Student: The error formula for qubit tomography goes to zero as I take more copies, and it contains nothing about my detector. Where did the detector go?

Lecturer: Let us derive it and see. Write the state as ρ = (1 + r·σ)/2, with σ the Pauli matrices and r the Bloch vector. We prepare 3N independent copies and measure N along each axis i = x, y, z. An error-free rotation takes the +1 eigenstate of σᵢ to a level we call bright and the −1 eigenstate to a level we call dark. If n₊ shots are recorded as +1 and n₋ as −1, linear inversion gives

mᵢ = (n₊ − n₋)/N,  ρ_est = (1 + m·σ)/2.

Student: Each record squares to 1. If its mean is μᵢ, its variance is 1 − μᵢ², so mᵢ has mean μᵢ and variance (1 − μᵢ²)/N. No detector so far.

Lecturer: Next, Tr(σᵢσⱼ) = 2δᵢⱼ gives Tr[(ρ_est − ρ)²] = |m − r|²/2. Call its mean over many runs M. A mean square error is a variance plus a squared bias, so

M = (3 − |μ|²)/(2N) + |μ − r|²/2.  (1)

Student: And Born's rule gives +1 with probability (1 + rᵢ)/2. Hence μ = r, the estimate is unbiased, and M becomes

M₀ = (3 − |r|²)/(2N).  (2)

Lecturer: That was the step. Born's rule gives the probability that the qubit is bright, and you used it as the probability that the record says bright. You assumed faultless readout.

Drop that assumption. Let bright be recorded as dark with probability ε₊, and dark as bright with probability ε₋, independently from shot to shot and equally for all three axes. The record is then +1 with probability

qᵢ = (1 − ε₊)(1 + rᵢ)/2 + ε₋(1 − rᵢ)/2.

With s = ε₊ + ε₋, which we take below 1, and d = ε₋ − ε₊, its mean is

μᵢ = 2qᵢ − 1 = (1 − s)rᵢ + d.  (3)

The Bloch ball is shrunk by the factor 1 − s and shifted by d along each axis. The bias b = μ − r has components bᵢ = d − s rᵢ.

Student: I put μ = r + b into (1) and write w = r_x + r_y + r_z. Then −r·b = s|r|² − dw, and

M = M₀ + (s|r|² − dw)/N + (1 − 1/N)|b|²/2,  (4)

with |b|² = s²|r|² − 2sdw + 3d². The first correction is the middle term. It is linear in the error probabilities and falls as 1/N, like M₀. The last term is second order, so why should I keep it?

Lecturer: Because the order of the limits matters. For small error probabilities at fixed N, your term is the first correction. But at fixed error probabilities with b ≠ 0, the last term exceeds yours in size once N > 1 + 2|r·b|/|b|². As N → ∞, M tends to the floor |b|²/2. That floor equals the ideal error M₀ at

N* = (3 − |r|²)/|b|².  (5)

Student: That could be more copies than I will ever take. What about a hyperfine qubit such as ¹⁷¹Yb⁺, read out by fluorescence?

Lecturer: We take a model of that kind of qubit, and the numbers will belong to the model. A bright ion produces detector clicks as a Poisson process of rate Γ, and a dark ion produces none. Bright flips to dark at rate γ₊, dark flips to bright at rate γ₋, and an ion that has flipped stays so for the rest of the detection window t. Independent background clicks arrive at rate β. We record +1 if there is at least one click.

Student: Then a bright ion is misread if there is no background click, which has probability exp(−βt), and no signal click. Either it gets through the window with neither click nor flip, with probability exp[−(Γ + γ₊)t], or it flips at some time τ before its first click, with probability density γ₊ exp[−(Γ + γ₊)τ]. I integrate over τ from 0 to t and add:

ε₊ = exp(−βt) (γ₊ + Γ exp[−(Γ + γ₊)t])/(Γ + γ₊).  (6)

Lecturer: A dark ion is read correctly if there is no background click and it either stays dark, with probability exp(−γ₋t), or flips at τ and then gives no click, with density γ₋ exp(−γ₋τ) exp[−Γ(t − τ)]. For Γ ≠ γ₋ the same integration gives

ε₋ = 1 − exp(−βt) [Γ exp(−γ₋t) − γ₋ exp(−Γt)]/(Γ − γ₋).  (7)

Assume Γ = 50000 s⁻¹, γ₊ = 200 s⁻¹, γ₋ = 20 s⁻¹, β = 50 s⁻¹ and t = 0.15 ms. Then ε₊ = 0.448% and ε₋ = 1.00%, so s = 0.0145 and d = 0.00556.

Student: Take the dark state, r = (0, 0, −1). Then M₀ = 1/N, w = −1 and b = (d, d, 2ε₋). My linear term is 2ε₋/N, which is 2.01% of M₀. I could live with that.

Lecturer: But the floor is |b|²/2 = d² + 2ε₋² = 2.33 × 10⁻⁴. The last term of (4) overtakes yours near N = 87, and N* is about 4300. The whole of (4) gives:

N = 100:  M = 0.0104,  M/M₀ = 1.04
N = 10000:  M = 3.35 × 10⁻⁴,  M/M₀ = 3.35
N = 1000000:  M = 2.34 × 10⁻⁴,  M/M₀ = 234

Student: Wouldn't I notice the trouble, because my estimates would fall outside the Bloch ball?

Lecturer: For this state it is faultless readout that puts them outside. It gives m_z = −1 in every run, so |m| > 1 unless m_x and m_y both vanish. For even N each vanishes with probability C(N, N/2)/2ᴺ, where C is the binomial coefficient. At N = 100, the estimate is therefore outside in 99.4% of runs. With our readout errors, the law of large numbers sends m to μ, whose length is 0.980. As N → ∞ the probability of landing outside goes to zero, and you converge on an admissible density matrix that is wrong.

Student: Then I undo (3). If I know s and d, I can use m′ᵢ = (mᵢ − d)/(1 − s), which is unbiased. Doesn't that restore (2)?

Lecturer: It removes the floor, but dividing by 1 − s also enlarges the fluctuations. The mean error of the new estimate is

M′ = (3 − |μ|²)/[2N(1 − s)²].  (8)

To first order in s and d, the numerator contributes your term (s|r|² − dw)/N, and the denominator contributes 2sM₀ = s(3 − |r|²)/N. The terms in |r|² cancel, leaving

M′ ≈ M₀ + (3s − dw)/N.  (9)

For the dark state in our model, (9) puts M′ above M₀ by 4.92%, and the unexpanded (8) by 5.02%, at every N. So M′ is larger than M at N = 100, and smaller at N = 10000.

Student: You let me get away with knowing s and d. I have to measure them too.

Lecturer: Calibrate with K independent shots on each of the two levels, prepared without error. The estimates of ε₊ and ε₋ then have independent errors δ₊ and δ₋, with zero mean and variances ε₊(1 − ε₊)/K and ε₋(1 − ε₋)/K. Differentiating m′ᵢ shows that, to first order, they shift its mean by

[(1 + rᵢ)δ₊ − (1 − rᵢ)δ₋]/(1 − s).

Square this, average over calibrations, sum over the axes and halve. For the dark state, to leading order in 1/K, the floor left at large N is

M_cal = [ε₊(1 − ε₊) + 3ε₋(1 − ε₋)]/[K(1 − s)²].  (10)

In our model that is 0.0353/K. With K = 10000 it is 3.53 × 10⁻⁶, against 2.33 × 10⁻⁴ for the uncorrected estimate.

How long does it pay to take more copies? Plot the mean square error against N for the dark state in our model, with ε₊ = 0.448% and ε₋ = 1.00%: the ideal M₀ falls as 1/N forever, but the uncorrected M bends away from it and levels off around N* ≈ 4300. The corrected estimate, whose error is about M′ + M_cal with K = 10000 calibration shots per level, follows M₀ much further before it too levels off, on a floor lower by a factor of about 66.

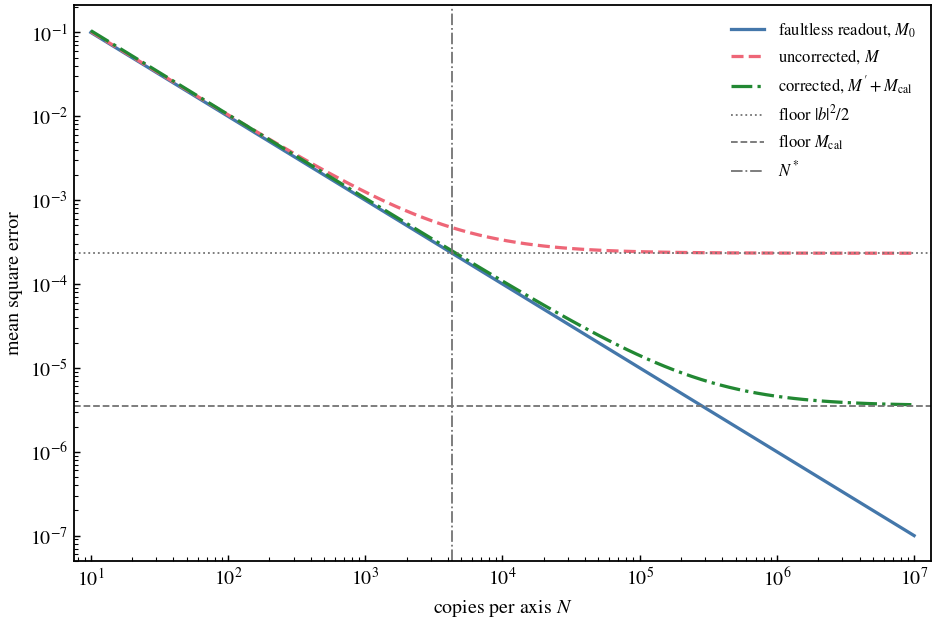

